# The continuum potential of an atomic string: protons along W ⟨111⟩

## Problem

A proton ($Z_1=1$, mass $M$) of kinetic energy $E=$ 1 MeV approaches a ⟨111⟩ row of tungsten atoms ($Z_2=$ 74). The crystal is a model: an assumed body-centred cubic lattice with an assumed cube edge $A=$ 0.32 nm. All numerical results belong to this model.

At distance $R$ from one atom, the proton's potential energy is taken to be Lindhard's standard potential,

$$V(R)=Z_1Z_2e^2\left[\frac1R-\frac1{\sqrt{R^2+C^2a^2}}\right],$$

with the assumed constant $C^2=$ 3 and the assumed screening length

$$a=\left(\frac{9\pi^2}{128}\right)^{1/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}},$$

where $a_0$ is the Bohr radius. Formulas are in Gaussian units, with $e^2=$ 1.44 eV nm. Treat the row as straight, infinite and isolated, with fixed atoms whose potentials add. The proton moves classically and nonrelativistically and loses no energy.

1. Derive the potential $U(r)$ averaged along the row, at distance $r$ from its axis.
2. Far from the row, the proton moves at $\psi=$ 1.0° to the axis, in a plane containing it. Find its closest approach in the potential $U$.
3. Find the largest angle for which it stays outside an assumed exclusion radius $r_c=$ 0.01 nm.
4. Find a lower bound on the number of atomic spacings over which the reflection is spread.

## Solution, in margin comments

**At "a row of spacing $d$".** The body diagonal of the cube has length $\sqrt3A$ and passes through the atom at the centre. The spacing is therefore half the diagonal:

$$d=\frac{\sqrt3}{2}A.$$

This gives $d=$ 0.277 nm. The screening length is $a=$ 0.0109 nm. Define one length and one energy,

$$b=Ca,\qquad U_0=\frac{Z_1Z_2e^2}{d}.$$

Here $b=$ 0.0188 nm and $U_0=$ (107 eV nm)/(0.277 nm) = 385 eV.

**At "average along the row": how a sum becomes a single atom.** Put the nuclei at $z=nd$, with $n$ an integer. The potential energy of the proton is

$$W(r,z)=\sum_{n=-\infty}^{\infty}V\!\left(\sqrt{r^2+(z-nd)^2}\right).$$

For $R\gg b$ the two terms of $V$ cancel in leading order and leave $V\simeq Z_1Z_2e^2b^2/(2R^3)$, so the sum converges for $r>0$. Its terms are positive and may be integrated one by one.

Average over one period and substitute $z-nd\to z$ in the $n$th term. The shifted intervals cover the whole axis once:

$$U(r)=\frac1d\int_0^d W(r,z)\,dz=\frac1d\int_{-\infty}^{\infty}V\!\left(\sqrt{r^2+z^2}\right)dz.$$

The average of all atoms over one period has become the integral of one atom over all $z$.

**At the integral: keep the two terms together.** Each term of $V$, integrated alone, diverges logarithmically. Give both the same limits $\pm L$:

$$\int_{-L}^{L}\left[\frac1{\sqrt{z^2+r^2}}-\frac1{\sqrt{z^2+r^2+b^2}}\right]dz
=2\operatorname{arsinh}\frac Lr-2\operatorname{arsinh}\frac{L}{\sqrt{r^2+b^2}}.$$

With $\operatorname{arsinh}x=\ln\left(x+\sqrt{x^2+1}\right)$, the right side is

$$\ln\frac{r^2+b^2}{r^2}+2\ln\frac{L+\sqrt{L^2+r^2}}{L+\sqrt{L^2+r^2+b^2}}.$$

The factor 2 from the two halves of the axis has removed the square root in the first logarithm. The second logarithm tends to zero as $L\to\infty$. The answer to part 1 is Lindhard's continuum potential,

$$\boxed{U(r)=\frac{Z_1Z_2e^2}{d}\,\ln\!\left(1+\frac{C^2a^2}{r^2}\right)}$$

with its zero at $r\to\infty$. At $r=b$ it equals $U_0\ln2=$ 267 eV.

**At the length $Ca$: what it measures.** The radial force is

$$F(r)=-\frac{dU}{dr}=\frac{2U_0b^2}{r\,(r^2+b^2)}.$$

It is repulsive and decreases monotonically with $r$. Read $U/(Z_1e)$ as an electrostatic potential. By Gauss's law, a cylinder of radius $r$ enclosing a charge $\lambda$ per unit length has the field $2\lambda/r$ at its surface. Equating this to $F/(Z_1e)$ gives

$$\lambda(r)=\frac{Z_2e}{d}\,\frac{b^2}{r^2+b^2}.$$

Thus $b$ is the radius within which half the nuclear line charge is screened. For $r\ll b$ the potential is that of the bare line charge, $U\simeq2U_0\ln(b/r)$. For $r\gg b$ the enclosed charge tends to zero and $U\simeq U_0b^2/r^2$.

**At "transverse energy": why it is conserved.** Replacing $W$ by $U$ is the premise of the continuum model. Since $U$ does not depend on $z$, the momentum along the row is conserved. Subtracting the constant longitudinal kinetic energy $E\cos^2\psi$ from the total energy leaves another constant,

$$E_\perp=E\sin^2\psi=\frac12M\dot r^2+\frac{\ell^2}{2Mr^2}+U(r),$$

where $\ell$ is the conserved angular momentum about the axis. Motion in a plane containing the axis has $\ell=0$. At the turning point $\dot r=0$, so $U(r_{\min})=E_\perp$ and

$$r_{\min}=\frac{b}{\sqrt{\exp(E_\perp/U_0)-1}}.$$

For part 2, $E_\perp=$ 305 eV and $E_\perp/U_0=$ 0.792, which give $r_{\min}=$ **0.0171 nm**. This lies outside $r_c$. The centrifugal term is non-negative, so a proton with the same $E_\perp$ and $\ell\ne0$ turns farther out.

**At "critical angle": a scale and a threshold.** Define Lindhard's characteristic angle, in radians, by

$$\psi_1=\sqrt{\frac{2Z_1Z_2e^2}{Ed}}=\sqrt{\frac{2U_0}{E}}.$$

It contains neither the screening length nor the exclusion radius. These enter through the condition $r_{\min}=r_c$, that is $E\sin^2\psi_c=U(r_c)$:

$$\sin\psi_c=\psi_1\sqrt{\frac12\ln\!\left(1+\frac{b^2}{r_c^2}\right)}.$$

The data give $\psi_1=$ 27.7 mrad, or 1.59°, and $U(r_c)=$ 581 eV. The answer to part 3 is $\psi_c=$ 24.1 mrad, or **1.38°**. Because $U$ diverges on the axis, the static string has no finite barrier top, and the threshold depends on the choice of $r_c$.

**At "continuum": the local potential differs from its average.** Evaluate $W$ at $r=r_{\min}$, summing the atoms with $|n|\le20$. Opposite a nucleus, at $z=0$, the result is 2040 eV. Midway between nuclei, at $z=d/2$, it is 14.4 eV. The average $U(r_{\min})$ is 305 eV, and the first of these values is more than a hundred times the second.

The potential energy opposite a nucleus, $W(r,0)$, and midway between nuclei, $W(r,d/2)$, is plotted against $r$ together with the average $U(r)$, for $d=$ 0.277 nm and $b=$ 0.0188 nm. The three curves merge as $r$ approaches the spacing $d$. Closer to the row, where the turning point $r_{\min}$ lies, $W(r,0)$ rises far above the average while $W(r,d/2)$ levels off below it.

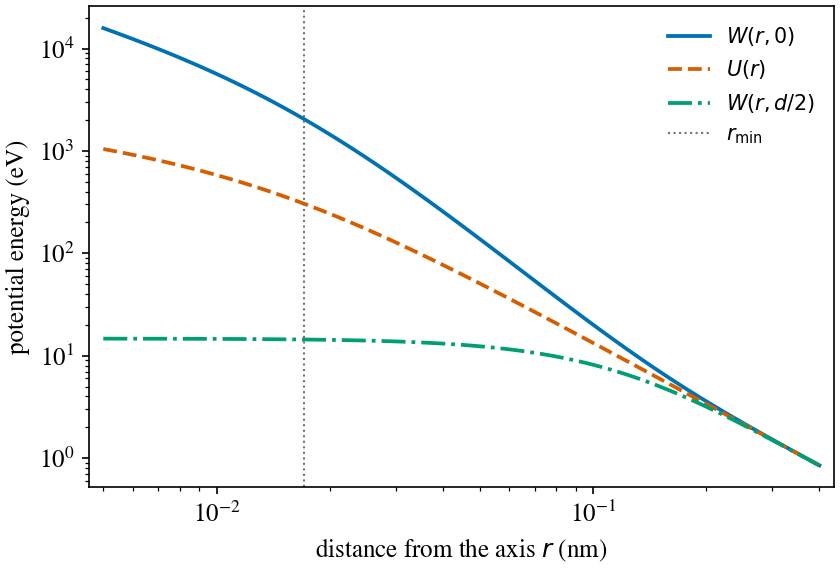

What $U$ reproduces is the impulse. On a straight path parallel to the row, at speed $v=\sqrt{2E/M}$, one atom transfers the transverse momentum

$$\Delta p=-\frac1v\int_{-\infty}^{\infty}\frac{\partial}{\partial r}V\!\left(\sqrt{r^2+z^2}\right)dz=\frac dv\,F(r).$$

This equals the momentum that the continuum force delivers in the time $d/v$. The model therefore spreads each atom's impulse evenly over one spacing. To first order in the impulse, the deflection per atom is

$$\theta(r)=\frac{\Delta p}{Mv}=\frac{F(r)\,d}{2E}=\frac{Z_1Z_2e^2}{E\,r}\,\frac{b^2}{r^2+b^2}.$$

At the turning point of part 2, $\theta=$ 3.41 mrad.

**At "many small deflections": how many.** The reflection reverses the transverse momentum, a total change of $2Mv\sin\psi$. In the continuum motion the proton passes one spacing in the time $d/(v\cos\psi)$, and the force does not exceed $F(r_{\min})$. Each spacing therefore supplies at most $F(r_{\min})\,d/(v\cos\psi)$. Dividing the total by this amount, the number of spacings is at least

$$N=\frac{\sin2\psi}{\theta(r_{\min})}=\frac{4\sqrt{E_\perp(E-E_\perp)}}{F(r_{\min})\,d}.$$

The answer to part 4 is $N=$ **10.2**. At the critical angle the deflection per atom at the turning point rises to 8.31 mrad, and the bound falls to 5.80.

At a fixed turning radius, both $E_\perp$ and $F(r_{\min})$ are fixed. For $E\gg E_\perp$ the bound then grows as $\sqrt E$, while the angle of approach that reaches this radius falls as $1/\sqrt E$.